# Edge pile-up and the reverse short-channel threshold shift: margin comments

> **The annotated line.** Transient enhanced diffusion adds channel acceptors of sheet density $N_0e^{-y/\lambda}$ from each end of a channel of length $L$. With the added charge at the oxide interface, the length-averaged threshold shift is
> $$\Delta V_t=\frac{2qN_0\lambda}{C_{ox}L}\left(1-e^{-L/\lambda}\right).$$

**Conventions.** The device is an n-channel transistor on a p-type body; $q>0$, and a positive shift means a higher threshold. $N_0$ is a number per area, $C_{ox}=\varepsilon_{ox}/t_{ox}$ a capacitance per area, and $y$ runs from the source end, $y=0$, to the drain end, $y=L$. All added acceptors are ionised. Each position has its own one-dimensional threshold, which presumes that $\lambda$ and $L$ are large against the oxide thickness and the depletion width. $N_0$ and $\lambda$ are the same for every $L$. Depletion charge shared with source and drain is left out, so $\Delta V_t$ is the pile-up part alone.

## 1. At "charge at the oxide interface": why $qN/C_{ox}$

Define threshold by a fixed surface potential. An acceptor sheet $N$ at zero depth leaves the potential drop in the semiconductor unchanged. By Gauss's law it raises the oxide field by $qN/\varepsilon_{ox}$, and the gate must supply the extra drop $qNt_{ox}/\varepsilon_{ox}=qN/C_{ox}$.

## 2. At "from each end": the tails overlap

The two contributions add everywhere:
$$N(y)=N_0\left[e^{-y/\lambda}+e^{-(L-y)/\lambda}\right].$$
Each tail integrates to $N_0\lambda(1-e^{-L/\lambda})$ over the channel. Twice this, divided by $L$ and multiplied by $q/C_{ox}$, is the annotated line. The bracket $1-e^{-L/\lambda}$ therefore records the part of each tail cut off at the opposite end. The density at either end is $N_0(1+e^{-L/\lambda})$, which tends to $2N_0$ when $\lambda\gg L$.

## 3. At the prefactor: what dimensions settle

The continuous charge enters through $qN_0$, so the list of quantities is $\Delta V_t$, $qN_0$, $C_{ox}$, $\lambda$ and $L$. Charge, voltage and length are three independent dimensions, which leaves two dimensionless groups. Hence
$$\Delta V_t=V_0\,f(x),\qquad V_0=\frac{qN_0}{C_{ox}},\qquad x=\frac{L}{\lambda}.$$
Proportionality to $N_0$ and to $t_{ox}$ follows before any integral is done: neither parameter has a crossover while the charge sits at the interface. The integral supplies
$$f(x)=\frac{2(1-e^{-x})}{x}.$$

## 4. At small $L/\lambda$: saturation with a linear correction

Expanding the exponential gives
$$f=2-x+\frac{x^2}{3}-\dots,\qquad \Delta V_t\simeq 2V_0\left(1-\frac{L}{2\lambda}\right).$$
The shift saturates at $2V_0$, because both tails then cover the whole channel at nearly full height. In the local picture this regime is reached by making $\lambda$ large at fixed $L$, with $L$ still large against the depletion width.

A different quantity may be held fixed. If each edge supplies a fixed number of acceptors per unit width, $M=N_0\lambda$, then
$$\Delta V_t=\frac{2qM}{C_{ox}L}(1-e^{-L/\lambda})\to\frac{2qM}{C_{ox}\lambda}\qquad(\lambda\gg L).$$
The shift now falls as $1/\lambda$, since most of each tail lies beyond the opposite end.

## 5. At large $L/\lambda$: an inverse law with an exponential correction

Here
$$\Delta V_t=\frac{2V_0\lambda}{L}\left(1-e^{-L/\lambda}\right)\to\frac{2qN_0\lambda}{C_{ox}L}.$$
The correction relative to the inverse law is $-e^{-L/\lambda}$, with no powers of $\lambda/L$. A long device therefore reveals the product $N_0\lambda$. From the length-averaged shift alone, separating $N_0$ from $\lambda$ requires a second length at which $e^{-L/\lambda}$ can be resolved.

The local exponent joins the regimes:
$$\frac{d\ln\Delta V_t}{d\ln L}=-1+\frac{x}{e^x-1}.$$
It runs from 0 at small $x$ to $-1$ at large $x$. At fixed $N_0$ the exponent for $\lambda$ is its negative, running from 1 for short tails to 0 for long ones.

## 6. At "short" and "long": where the crossover lies

The asymptotes $f=2$ and $f=2/x$ meet at $x=1$, so $L=\lambda$ is the natural crossover. Other criteria give other points. The tolerance in the first and last rows is 1 percent.

| Criterion | $L/\lambda$ |
|---|---|
| Saturation value $2V_0$ in error by the tolerance, relative to $2V_0$ | 0.0201 |
| Asymptotes meet | 1 |
| Local exponent equals $-1/2$ | 1.26 |
| Shift equals half its saturation value | 1.59 |
| Inverse law in error by the tolerance, relative to that law | 4.61 |

For a small tolerance $\eta$, the first row tends to $2\eta$ and the last is $\ln(1/\eta)$. The transition is lopsided: saturation is approached linearly, the inverse law exponentially.

How does the shift pass from saturation to the inverse law? The plot shows the scaled shift $\Delta V_t/V_0=f(x)$ against $x=L/\lambda$ on logarithmic axes, together with the asymptotes $f=2$ and $f=2/x$. The full result stays below both and bends gradually from one to the other; at $L=\lambda$, where they meet at 2, it is 1.26.

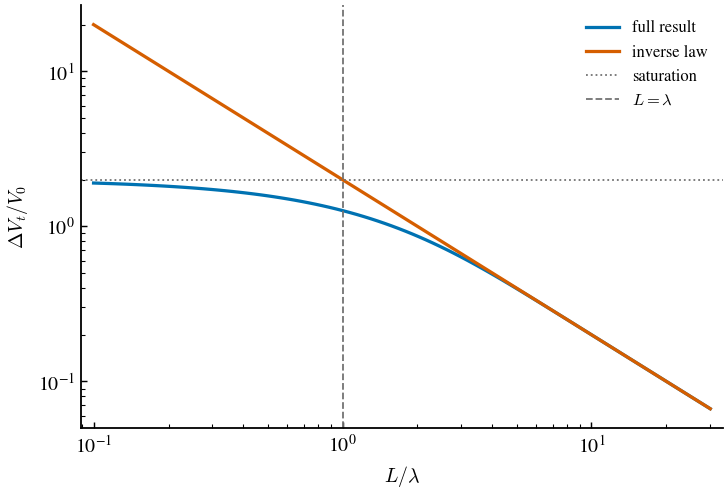

## 7. At "long-channel reference": numbers

Take $L=$ 10 µm. The model device has an assumed decay length $\lambda=$ 200 nm, an assumed edge density $N_0=$ 5 × 10¹¹ cm$^{-2}$, an assumed oxide thickness of 5 nm and an assumed relative oxide permittivity of 3.9. Then $V_0=$ 116 mV and $L/\lambda=$ 50, and the shift is **4.64 mV**. The relative correction to the inverse law has magnitude 1.9 × 10⁻²².

The same parameters at other lengths give:

| $L$ (nm) | $L/\lambda$ | $\Delta V_t$ (mV) | $\Delta V_t/(2V_0)$ | $\Delta V_t$ / inverse law |
|---|---|---|---|---|
| 100 | 0.500 | 183 | 0.787 | 0.393 |
| 400 | 2 | 100 | 0.432 | 0.865 |
| 2000 | 10 | 23.2 | 0.100 | 1.00 |
| 10000 | 50 | 4.64 | 0.0200 | 1 |

The reference carries a shift of its own. A threshold rise read against it is $\Delta V_t(L)-\Delta V_t(L_{ref})$, which understates the rise by the fraction $\Delta V_t(L_{ref})/\Delta V_t(L)$. For the 400 nm device this fraction is 4.63 percent. When both lengths are large against $\lambda$, it tends to $L/L_{ref}$.

To keep the reference shift below a tolerance $V_{tol}$, it suffices to take $L_{ref}\ge 2V_0\lambda/V_{tol}$, because $1-e^{-x}<1$. For $V_{tol}=$ 1 mV this length is 46.4 µm, longer than the reference considered here.

## 8. At "near": the price of a finite depth

Put the added sheet at depth $d$ in a body of uniform acceptor density $N_A$ and permittivity $\varepsilon_s$. Use the depletion approximation and keep the surface potential at threshold, $\psi_s$, fixed. With depletion width $W\ge d$, Poisson's equation gives
$$\psi_s=\frac{q}{\varepsilon_s}\left(\frac{N_AW^2}{2}+Nd\right),\qquad W=\sqrt{W_0^2-\frac{2Nd}{N_A}},\qquad W_0=\sqrt{\frac{2\varepsilon_s\psi_s}{qN_A}}.$$
The sheet adds charge $qN$, but the depletion layer gives up $qN_A(W_0-W)$. Since $W_0^2-W^2=2Nd/N_A$, the local shift is
$$\frac{q}{C_{ox}}\left[N-N_A(W_0-W)\right]=\frac{qN}{C_{ox}}\left(1-\frac{2d}{W_0+W}\right).$$
For small $N$ it becomes
$$\frac{qN}{C_{ox}}\left(1-\frac{d}{W_0}-\frac{Nd^2}{2N_AW_0^3}-\dots\right).$$
To first order in $N_0$, the annotated line is therefore multiplied by $1-d/W_0$.

Depth also brings a departure from linearity in $N_0$. The condition $W\ge d$ limits the local density to $N\le N_A(W_0^2-d^2)/(2d)$. At that limit the local shift is $W_0/(W_0+d)$ times its linear value. For $d<W_0$ this factor exceeds one half, so nonlinearity removes less than half of the linear shift within the stated range.

For the model device, assume $N_A=$ 10¹⁸ cm$^{-3}$, $\psi_s=$ 0.9 V, a relative body permittivity of 11.7 and $d=$ 5 nm. Then $W_0=$ 34.1 nm, and $W_0/\lambda=$ 0.171. The first-order factor is 0.853, which lowers the reference shift to 3.96 mV. The density limit is 1.14 × 10¹³ cm$^{-2}$, above the density at the channel ends.

## 9. At "length-averaged": which threshold is this?

Let $v(y)=qN(y)/C_{ox}$, and let $G$ be the gate voltage above the threshold without pile-up. Assume uniform mobility, drift current and a drain voltage tending to zero. The channel segments are resistances in series, each proportional to $1/(G-v)$. The device conducts like a uniform one with overdrive
$$G_{eff}=\left[\frac1L\int_0^L\frac{dy}{G-v(y)}\right]^{-1}.$$
The shift at equal current is $G-G_{eff}$. Expanding for $G$ large against $v$ gives
$$G-G_{eff}=\langle v\rangle+\frac{\langle v^2\rangle-\langle v\rangle^2}{G}+\dots$$
The annotated average is thus the large-overdrive limit. The two-tail profile has
$$\langle v^2\rangle=V_0^2\left[\frac{1-e^{-2x}}{x}+2e^{-x}\right].$$
For $x\ll1$ the variance tends to $V_0^2x^4/180$: a nearly uniform pile-up has one threshold. For $x\gg1$ the variance divided by the mean tends to $V_0/2$, so the relative correction is $V_0/(2G)$.

In the long-channel regime the two end regions can be integrated separately, which gives
$$G_{eff}=\frac{G}{1-(2\lambda/L)\ln(1-V_0/G)}.$$
As $G$ falls towards $V_0$, the logarithm diverges, $G_{eff}$ tends to zero and the shift tends to $V_0$. Within this drift law, the onset of conduction is set by the height of the pile-up, while the large-overdrive shift is set by its area divided by $L$.

At $G=$ 1 V the reference device has an equal-current shift of 4.91 mV, against the average of 4.64 mV.